By the hydrogen-releasing reaction below, formaldehyde can reduce complexed copper(II) to the metal only where the pH exceeds a threshold $\mathrm{pH}^*$. With a conditional stability constant $K'$ that does not depend on pH, nearly complete complexation and fixed composition, this threshold rises by $1/4$ unit for each factor of ten in $K'$. The overall reaction considered is
\begin{equation}
\mathrm{Cu^{2+}+2\,HCHO+4\,OH^-\rightarrow Cu+2\,HCOO^-+H_2+2\,H_2O}.
\label{eq:overall}
\end{equation}
The comments below supply the steps between this reaction and the fraction $1/4$.

\paragraph{1. On the premises and symbols.}
The solution is ideal on the concentration scale. The symbols $m$, $h$, $f$ and $w$ are the concentrations of free $\mathrm{Cu^{2+}}$, formaldehyde, formate and hydroxide, each divided by 1 mol/L. The symbol $p$ is the hydrogen pressure divided by 1 bar. Solid copper and water have unit activity. Natural logarithms are written $\ln$, base-ten logarithms $\log$. Potentials are reduction potentials against the standard hydrogen electrode.

Dissolved copper(II) is either free $\mathrm{Cu^{2+}}$ or bound in a 1:1 complex $\mathrm{CuL}$. All ligand not bound to copper, whatever its state of protonation, has the concentration $\ell$ on the same scale. The conditional constant is
\begin{equation}
K'=\frac{[\mathrm{CuL}]}{m\,\ell},
\label{eq:K}
\end{equation}
with $[\mathrm{CuL}]$ also divided by 1 mol/L, so that $K'$ is a pure number. Charges on $\mathrm{L}$ and $\mathrm{CuL}$ are omitted.

\paragraph{2. On the word ``minimum''.}
At constant temperature and pressure a reaction can proceed spontaneously in the direction that lowers the Gibbs energy. The threshold is therefore the pH at which the reaction Gibbs energy $\Delta G$ of (\ref{eq:overall}) vanishes, provided that $\Delta G$ is negative above it. Comment 6 proves this second part. The threshold concerns the direction of reaction and contains no statement about its rate.

\paragraph{3. On the electron count.}
The two half-reactions, both written as reductions, are
\begin{equation}
\mathrm{Cu^{2+}+2\,e^-\rightarrow Cu},
\label{eq:cu}
\end{equation}
\begin{equation}
\mathrm{2\,HCOO^-+H_2+2\,H_2O+2\,e^-\rightarrow 2\,HCHO+4\,OH^-}.
\label{eq:form}
\end{equation}
In (\ref{eq:form}) each side has two carbon, eight hydrogen and six oxygen atoms, and each side has a net charge of minus four. Subtracting (\ref{eq:form}) from (\ref{eq:cu}) cancels two electrons and gives (\ref{eq:overall}). No multiplier is needed, so four hydroxide ions are consumed per copper ion. This four will become the denominator of the slope.

\paragraph{4. On the sign of the formaldehyde potential.}
Formaldehyde is oxidised, yet its couple is given a reduction potential. The potential belongs to the couple, and reversing the written direction does not reverse it. For a reduction with two electrons, $\Delta G_{\rm red}=-2FE$ and $\Delta G_{\rm red}=\Delta G^\circ_{\rm red}+RT\ln Q_{\rm red}$, where $Q_{\rm red}$ is the activity quotient of products over reactants without the electrons. Division by $-2F$ gives the Nernst equation
\begin{equation}
E=E^\circ-\frac{RT}{2F}\ln Q_{\rm red}.
\label{eq:nernst}
\end{equation}
For copper $Q_{\rm red}=1/m$. For formaldehyde $Q_{\rm red}=h^2w^4/(f^2p)$. Hence
\begin{equation}
E_{\rm C}=E^\circ_{\rm C}+\frac{RT}{2F}\ln m,
\label{eq:EC}
\end{equation}
\begin{equation}
E_{\rm F}=E^\circ_{\rm F}+\frac{RT}{2F}\ln\frac{f^2p}{h^2w^4}.
\label{eq:EF}
\end{equation}
The Gibbs energy of (\ref{eq:overall}) is that of the copper reduction minus that of the formate reduction:
\begin{equation}
\Delta G=-2F\,(E_{\rm C}-E_{\rm F}).
\label{eq:dG}
\end{equation}
The two potentials are subtracted once. Adding the oxidation potential $-E_{\rm F}$ would give the same difference, but reversing the sign and also subtracting would count the reversal twice.

\paragraph{5. On the hydroxide standard state.}
The standard potential $E^\circ_{\rm F}$ in (\ref{eq:EF}) refers to $w=1$, because the couple is written with hydroxide. It does not refer to $\mathrm{pH}=0$. With $\mathrm{pH}=-\log a_{\rm H}$ and the ion product $a_{\rm H}w=K_{\rm w}$,
\begin{equation}
\log w=\mathrm{pH}-\mathrm{p}K_{\rm w},\qquad \mathrm{p}K_{\rm w}=-\log K_{\rm w}.
\label{eq:w}
\end{equation}
Define the potential step
\begin{equation}
s=\frac{RT\ln 10}{2F}.
\label{eq:s}
\end{equation}
Then (\ref{eq:EF}) becomes
\begin{equation}
E_{\rm F}=E^\circ_{\rm F}+s\left[2\log\frac{f}{h}+\log p+4\,(\mathrm{p}K_{\rm w}-\mathrm{pH})\right].
\label{eq:EFpH}
\end{equation}
A standard potential referred to $\mathrm{pH}=0$ would equal $E^\circ_{\rm F}+4s\,\mathrm{p}K_{\rm w}$. Using the hydroxide value in a formula that expects the other one displaces the threshold by the whole of $\mathrm{p}K_{\rm w}$, since the error $4s\,\mathrm{p}K_{\rm w}$ is divided by the slope $4s$.

\paragraph{6. On why there is one threshold.}
Hold $m$, $h$, $f$, $p$ and $T$ fixed. The copper potential (\ref{eq:EC}) then does not depend on pH, while (\ref{eq:EFpH}) falls linearly:
\begin{equation}
\frac{d(E_{\rm C}-E_{\rm F})}{d\,\mathrm{pH}}=4s>0.
\label{eq:mono}
\end{equation}
A straight line with positive slope crosses zero once. By (\ref{eq:dG}), $\Delta G$ is positive below the crossing and negative above it. The crossing is therefore a minimum pH for reduction by (\ref{eq:overall}). Setting $E_{\rm C}=E_{\rm F}$, with $E_{\rm C}=E^\circ_{\rm C}+s\log m$, and solving for pH gives
\begin{equation}
\mathrm{pH}^*=\mathrm{p}K_{\rm w}+\frac14\left[2\log\frac{f}{h}+\log p-\log m\right]-\frac{E^\circ_{\rm C}-E^\circ_{\rm F}}{4s}.
\label{eq:pHm}
\end{equation}
Complexation enters through $m$ alone. Binding copper lowers $m$, raises $-\log m$ and so raises the threshold.

\paragraph{7. On inserting the free-ion concentration.}
The total copper concentration must not be put in place of $m$. Let $c$ be the total copper concentration and $\lambda c$ the total ligand concentration, with $\lambda>1$. Put $g=\lambda-1$. The mass balances give $[\mathrm{CuL}]=c-m$ and $\ell=\lambda c-(c-m)=gc+m$. Equation (\ref{eq:K}) becomes
\begin{equation}
K'm\,(gc+m)=c-m.
\label{eq:balance}
\end{equation}
This is the quadratic $K'm^2+(1+K'gc)m-c=0$. The product of its roots is negative, so it has one positive root,
\begin{equation}
m=\frac{2c}{1+K'gc+\sqrt{(1+K'gc)^2+4cK'}}.
\label{eq:mroot}
\end{equation}

As $K'$ grows at fixed $c$ and $g$, the denominator of (\ref{eq:mroot}) approaches $2cgK'$, and $m$ approaches
\begin{equation}
m_0=\frac{1}{gK'}.
\label{eq:m0}
\end{equation}
The total copper concentration has cancelled. At a fixed ligand-to-copper ratio, dilution lowers the complex and the free ligand by the same factor, and their ratio sets $m_0$.

\paragraph{8. On the error of that replacement.}
Divide (\ref{eq:balance}) by $K'(gc+m)$ and then by $m_0$. The result is $m/m_0=g(c-m)/(gc+m)$, and therefore
\begin{equation}
\varepsilon=1-\frac{m}{m_0}=\frac{(m/c)(1+1/g)}{1+m/(gc)}.
\label{eq:eps}
\end{equation}
This is positive, so $m<m_0$. Dropping the denominator, which exceeds one, and replacing $m$ by the larger $m_0$ gives
\begin{equation}
0<\varepsilon<\varepsilon_{\max}=\frac{1+1/g}{gK'c}.
\label{eq:bound}
\end{equation}
By (\ref{eq:pHm}), the full mass balance raises the threshold above its $m_0$ value by $-\tfrac14\log(1-\varepsilon)$. For $0\le\varepsilon\le 1/2$ the derivative of $-\ln(1-\varepsilon)$ is at most two, so $-\ln(1-\varepsilon)\le2\varepsilon$. Whenever $\varepsilon_{\max}\le1/2$, the shift is then less than $\varepsilon_{\max}/(2\ln10)$.

\paragraph{9. On the factor one quarter.}
Inserting (\ref{eq:m0}) into (\ref{eq:pHm}) gives the threshold for nearly complete complexation:
\begin{equation}
\mathrm{pH}^*=\mathrm{p}K_{\rm w}+\frac14\left[2\log\frac{f}{h}+\log p+\log g+\log K'\right]-\frac{E^\circ_{\rm C}-E^\circ_{\rm F}}{4s}.
\label{eq:result}
\end{equation}
At fixed temperature, standard potentials and composition,
\begin{equation}
\frac{d\,\mathrm{pH}^*}{d\log K'}=\frac14.
\label{eq:quarter}
\end{equation}
A decade of $K'$ lowers the copper potential by $s$, and one unit of pH lowers the formaldehyde potential by $4s$. The temperature cancels in the ratio, so the slope is the same at every temperature at which the premises hold. The threshold itself still depends on temperature through $s$, $K_{\rm w}$ and the standard potentials.

The same slope can be found without the replacement $m\to m_0$. Taking logarithms of (\ref{eq:balance}) and differentiating at fixed $c$ and $g$ gives
\begin{equation}
\frac{d\log m}{d\log K'}=-\frac{1}{1+\dfrac{m}{c-m}+\dfrac{m}{gc+m}}.
\label{eq:mslope}
\end{equation}
Multiplication by $-1/4$ gives the slope of the threshold. Both fractions in the denominator are positive, so the slope lies below $1/4$ at finite $K'$ and tends to $1/4$ as $m/c\to0$. Weak complexation leaves part of the copper free already, and a further increase in $K'$ then changes $m$ by less than its full factor.

\paragraph{10. On what ``fixed $K'$'' means.}
The constant is varied from one ligand to another, but for each ligand it is held independent of pH while the threshold is sought. This condition matters because $\ell$ includes protonated ligand. Suppose that one proton can bind to the free ligand, with acid exponent $\mathrm{p}K_{\rm a}$, and that $K$ is the stability constant for the unprotonated form. The unprotonated fraction of $\ell$ is $1/(1+10^{\mathrm{p}K_{\rm a}-\mathrm{pH}})$, hence
\begin{equation}
K'=\frac{K}{1+10^{\mathrm{p}K_{\rm a}-\mathrm{pH}}}.
\label{eq:prot}
\end{equation}
Write (\ref{eq:result}) as $\mathrm{pH}^*=B+\tfrac14\log K'$, where $B$ collects the terms without $K'$. With (\ref{eq:prot}) the threshold is given implicitly by
\begin{equation}
\log K=4\,(\mathrm{pH}^*-B)+\log\!\left(1+10^{\mathrm{p}K_{\rm a}-\mathrm{pH}^*}\right).
\label{eq:implicit}
\end{equation}
Let $\sigma=10^{\mathrm{p}K_{\rm a}-\mathrm{pH}^*}/(1+10^{\mathrm{p}K_{\rm a}-\mathrm{pH}^*})$, which is the protonated fraction of the free ligand and lies between 0 and 1. Differentiation gives
\begin{equation}
\frac{d\,\mathrm{pH}^*}{d\log K}=\frac{1}{4-\sigma}.
\label{eq:sigma}
\end{equation}
At fixed $\mathrm{p}K_{\rm a}$ the rise per decade of $K$ thus lies between $1/4$ and $1/3$. A higher pH frees more ligand from protons, which strengthens complexation and moves the threshold further. The fraction $1/4$ remains correct per decade of $K'$ when $K'$ is taken at the threshold itself.

\paragraph{11. On hydrated formaldehyde.}
The symbol $h$ can denote total dissolved formaldehyde even if part of it is the neutral hydrate $\mathrm{CH_2(OH)_2}$. Let $K_{\rm h}$ be the ratio of hydrate to unhydrated $\mathrm{HCHO}$ at unit water activity. The unhydrated concentration is then $h/(1+K_{\rm h})$. In (\ref{eq:EFpH}) this adds the constant $2s\log(1+K_{\rm h})$, which can be included in $E^\circ_{\rm F}$. That constant does not contain pH or $K'$, so the slope is unchanged. The argument requires that no appreciable part of the formaldehyde be an anion, since the anion fraction would depend on pH. From here on $E^\circ_{\rm F}$ is the formal potential for total formaldehyde.

\paragraph{12. On the hydrogen in the products.}
The denominator four belongs to the couple that releases hydrogen. If the formaldehyde oxidation releases none, the balanced reaction per copper ion is
\begin{equation}
\mathrm{Cu^{2+}+HCHO+3\,OH^-\rightarrow Cu+HCOO^-+2\,H_2O}.
\label{eq:noH2}
\end{equation}
Its quotient contains $w^3$ in place of $w^4$. The pH slope of the potential difference becomes $3s$, and the threshold of that reaction rises by $1/3$ unit per decade of $K'$. Its standard potential also differs from $E^\circ_{\rm F}$, so the two reactions need separate threshold formulas.

\paragraph{13. On a bath with tenfold ligand.}
Take a model copper bath at 298.15 K. Tenfold excess is read here as total ligand equal to 10 times total copper, so $g=9$. The total copper concentration is 0.04 mol/L, the formaldehyde concentration 0.05 mol/L and the formate concentration 0.2 mol/L. The hydrogen pressure is 1 bar. The assumed model parameters are $E^\circ_{\rm C}=$ 0.34 V, $E^\circ_{\rm F}=$ −1.3 V, $\mathrm{p}K_{\rm w}=$ 14 and $\log K'=$ 18, with $K'$ independent of pH.

The potential step (\ref{eq:s}) is $s=$ 29.6 mV. The composition term $\tfrac14[2\log(f/h)+\log p]$ is 0.30, and the complexation term $\tfrac14[\log g+\log K']$ is 4.74. The standard-potential term $(E^\circ_{\rm C}-E^\circ_{\rm F})/(4s)$ is 13.86. Equation (\ref{eq:result}) then gives
\begin{equation}
\mathrm{pH}^*=14+0.30+4.74-13.86=5.18.
\label{eq:number}
\end{equation}
At this pH both couples have the potential −0.221 V. The bound of comment 8 limits the shift from incomplete complexation to less than one thousandth of a pH unit. One pH unit above the threshold, the copper potential exceeds the formaldehyde potential by $4s=$ 118 mV, and $\Delta G$ is −22.8 kJ per mole of copper. With a ligand whose $K'$ is ten times larger and all else unchanged, the threshold of the model bath is 5.43.

How strong must complexation be before the threshold rises by $1/4$ unit per decade of $K'$? The plot shows $\mathrm{pH}^*$ against $\log K'$, once with $m$ from the full mass balance (\ref{eq:mroot}) and once from (\ref{eq:result}), with total copper at 0.04 mol/L, total ligand at 10 times that, and the temperature, other concentrations, hydrogen pressure, $\mathrm{p}K_{\rm w}$ and standard potentials of the model bath held fixed. The line of slope $1/4$ meets the level for entirely free copper at $\log K'=$ 0.44; well below this value the full curve is nearly flat, and well above it the curve follows the sloping line.

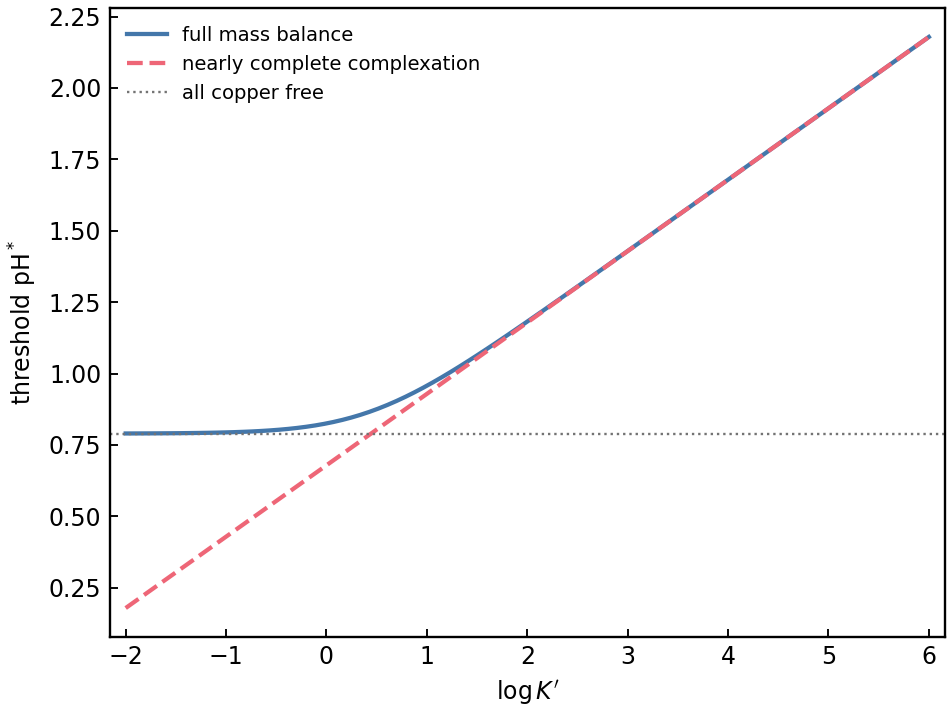

